\section*{Water uptake by a clean load lock wall}

\subsection*{Problem}

A stainless steel load lock has been freshly cleaned. Its wall is treated as a model surface with identical sites, all empty at $t=0$. From then on the water vapour in the chamber is held at constant partial pressure $p$.

Given data:
\begin{itemize}
\item gas temperature $T = 295\ \mathrm{K}$, molecular mass $m = 18.015\ \mathrm{amu}$;
\item water partial pressure $p = 10^{-4}\ \mathrm{Pa}$;
\item wall area $A = 0.5\ \mathrm{m^2}$, chamber volume $V = 0.02\ \mathrm{m^3}$.
\end{itemize}

Assumed model parameters:
\begin{itemize}
\item site density $N_m = 10^{15}\ \mathrm{cm^{-2}}$, one molecule per site;
\item sticking probability on the empty wall $s_0 = 0.5$;
\item mean residence time $\tau = 1000\ \mathrm{s}$, used in part (e) alone.
\end{itemize}

The coverage $\theta$ is the fraction of occupied sites. A molecule that hits the wall sticks with probability $s_0(1-\theta)$. Parts (a) to (d) leave out desorption.

Find:
\begin{enumerate}
\item[(a)] the impingement rate $J$ and the time constant $t_m$ of the filling;
\item[(b)] the coverage after $10\ \mathrm{s}$, and the time to reach $\theta = 0.9$;
\item[(c)] the highest water pressure that keeps $\theta \le 0.1$ during a transfer of $60\ \mathrm{s}$, starting from an empty wall;
\item[(d)] the net gas supply that holds $p$ constant;
\item[(e)] the change in the coverage of part (b) when desorption is included.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Impingement rate and time constant.} Premises: the vapour is an ideal gas, and the molecules arriving at the wall have a Maxwell velocity distribution at $T$. Let $n$ be the number density and $v$ the velocity component towards the wall. The number of hits per area and time is
\begin{equation}
J = n\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/(2kT)}\,dv
  = n\sqrt{\frac{kT}{2\pi m}} ,
\end{equation}
where $k$ is the Boltzmann constant. With $n = p/(kT)$ this becomes
\begin{equation}
J = \frac{p}{\sqrt{2\pi m kT}} .
\end{equation}
The root has the unit of momentum:
\begin{equation}
\sqrt{2\pi m kT} = 2.77 \times 10^{-23}\ \mathrm{kg\,m\,s^{-1}} .
\end{equation}
Since $1\ \mathrm{Pa} = 1\ \mathrm{kg\,m^{-1}\,s^{-2}}$, the quotient is a number per area and time:
\begin{equation}
J = \frac{10^{-4}\ \mathrm{Pa}}{2.77 \times 10^{-23}\ \mathrm{kg\,m\,s^{-1}}}
  = 3.61 \times 10^{18}\ \mathrm{m^{-2}\,s^{-1}} .
\end{equation}

The wall holds $N_m\theta$ molecules per area. Each one that sticks raises this number by one, so
\begin{equation}
N_m\frac{d\theta}{dt} = s_0(1-\theta)J
\quad\Longrightarrow\quad
\frac{d\theta}{dt} = \frac{1-\theta}{t_m},
\qquad
t_m = \frac{N_m\sqrt{2\pi m kT}}{s_0\,p} .
\end{equation}
Numerically,
\begin{equation}
t_m = \frac{N_m}{s_0J}
 = \frac{1.00 \times 10^{19}\ \mathrm{m^{-2}}}{0.5\times 3.61 \times 10^{18}\ \mathrm{m^{-2}\,s^{-1}}}
 = 5.53\ \mathrm{s} .
\end{equation}

\textbf{(b) Coverage against time.} Separate the variables and integrate from the empty wall:
\begin{equation}
\int_0^\theta\frac{d\theta'}{1-\theta'} = -\ln(1-\theta) = \frac{t}{t_m}
\quad\Longrightarrow\quad
\theta(t) = 1-e^{-t/t_m} .
\end{equation}
At $t=t_m$ the coverage is $1-1/e = 0.632$. The time $t_m$ is therefore a time constant; the full monolayer is the limit $t\to\infty$.

After $10\ \mathrm{s}$,
\begin{equation}
\theta = 1-\exp\!\left(-\frac{10\ \mathrm{s}}{5.53\ \mathrm{s}}\right) = 0.836 .
\end{equation}
The time to reach $\theta_f = 0.9$ is
\begin{equation}
t_f = -t_m\ln(1-\theta_f) = 12.7\ \mathrm{s} .
\end{equation}
With a sticking probability fixed at $s_0$, the same coverage would take $\theta_f t_m = 4.98\ \mathrm{s}$. The loss of empty sites lengthens the filling by the factor $-\ln(1-\theta_f)/\theta_f = 2.56$.

The two curves leave the origin with the same slope and separate as the wall fills. They show the time needed to reach a coverage $\theta$ from the empty wall, with sticking probability $s_0(1-\theta)$ and with sticking fixed at $s_0$, for $p = 10^{-4}\ \mathrm{Pa}$, $T = 295\ \mathrm{K}$, $s_0 = 0.5$ and $N_m = 10^{15}\ \mathrm{cm^{-2}}$. For fixed sticking the time grows in proportion to $\theta$, whereas the loss of empty sites makes it rise ever more steeply towards the full monolayer.

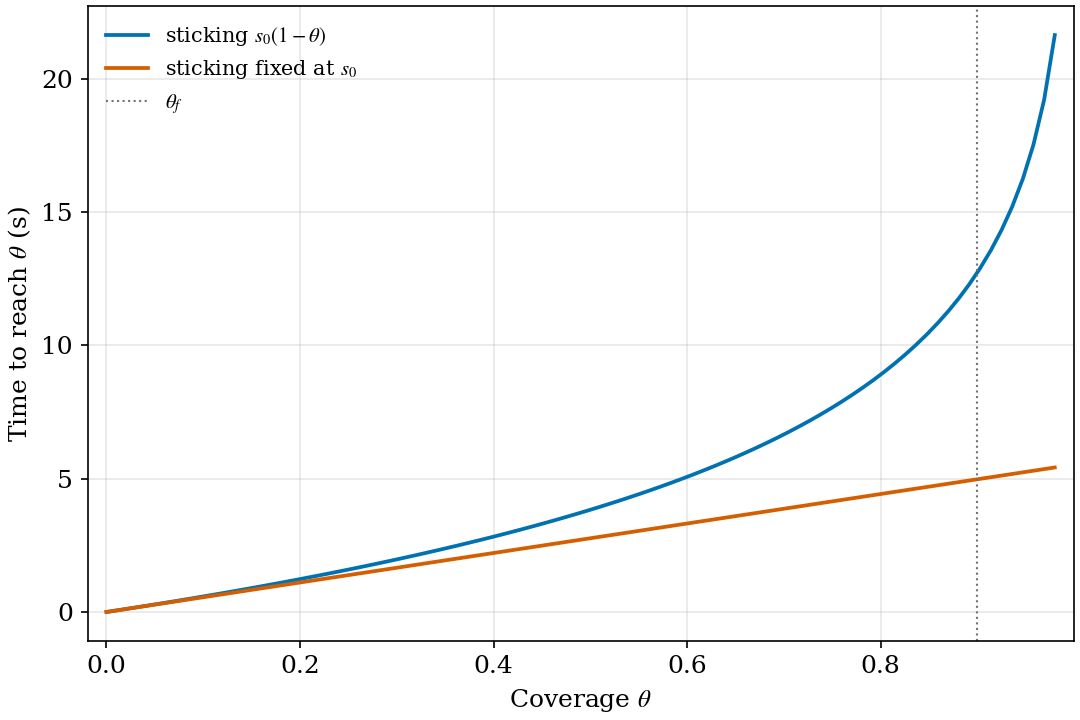

\textbf{(c) Pressure limit for the transfer.} Since $t_m\propto 1/p$, the coverage depends on $p$ and $t$ through the exposure $pt$. Let $\theta_x = 0.1$ be the allowed coverage and $t_x = 60\ \mathrm{s}$ the transfer time. Setting $\theta(t_x)=\theta_x$ and solving for the pressure gives
\begin{equation}
p_{\max} = -\frac{N_m\sqrt{2\pi m kT}}{s_0\,t_x}\,\ln(1-\theta_x)
 = 9.72 \times 10^{-7}\ \mathrm{Pa} .
\end{equation}
Coverage rises with pressure at fixed time, so every constant water pressure up to $p_{\max}$ meets the requirement.

\textbf{(d) Supply at constant pressure.} The wall removes $AN_m\,d\theta/dt$ molecules per time from the gas. At constant $p$, $V$ and $T$ the number of gas molecules is constant, so the net supply (all sources minus removal by the pump) must equal this uptake. Express it as a throughput, which is $kT$ times the number of molecules per time:
\begin{equation}
Q(t) = kTAN_m\frac{d\theta}{dt} = Q_0e^{-t/t_m},
\qquad
Q_0 = \frac{kTAN_m}{t_m} = s_0\,pA\sqrt{\frac{kT}{2\pi m}} .
\end{equation}
The data give
\begin{equation}
Q_0 = 0.00368\ \mathrm{Pa\,m^3\,s^{-1}} .
\end{equation}
After $10\ \mathrm{s}$ the required supply has fallen to $6.04 \times 10^{-4}\ \mathrm{Pa\,m^3\,s^{-1}}$, and the wall has taken up $AN_m\theta = 4.18 \times 10^{18}$ molecules.

Compare a sealed chamber with no source. The gas holds $pV/(kT) = 4.91 \times 10^{14}$ molecules at the start. If all of them stuck, the coverage would be
\begin{equation}
\frac{pV}{kTAN_m} = 9.82 \times 10^{-5} ,
\end{equation}
which is below the coverage found in part (b). The filling law with constant $p$ thus needs the supply $Q(t)$.

\textbf{(e) Desorption included.} Let each adsorbed molecule leave with probability $1/\tau$ per time, and keep $p$ constant. The coverage $\theta_d$ then obeys
\begin{equation}
\frac{d\theta_d}{dt} = \frac{1-\theta_d}{t_m}-\frac{\theta_d}{\tau} .
\end{equation}
This is linear in $\theta_d$. With $\theta_d(0)=0$ the solution is
\begin{equation}
\theta_d(t) = \frac{\tau}{\tau+t_m}
\left[1-\exp\!\left(-\frac{t}{t_m}-\frac{t}{\tau}\right)\right] .
\end{equation}
At $10\ \mathrm{s}$ it gives $\theta_d = 0.8329$, against $\theta = 0.8359$ without desorption.

A bound for all times follows from the difference $\delta=\theta-\theta_d$. Subtracting the two rate equations gives
\begin{equation}
\frac{d\delta}{dt} = -\frac{\delta}{t_m}+\frac{\theta_d}{\tau},
\qquad \delta(0)=0 ,
\end{equation}
with the solution
\begin{equation}
\delta(t) = \frac{1}{\tau}\int_0^t e^{-(t-t')/t_m}\,\theta_d(t')\,dt' .
\end{equation}
Because $0<\theta_d<1$ for $t>0$, the integral is positive and smaller than $t_m$. Hence
\begin{equation}
0 < \theta-\theta_d < \frac{t_m}{\tau} = 0.00553 .
\end{equation}
For this model wall, leaving out desorption overstates the coverage by less than this amount at every time $t>0$.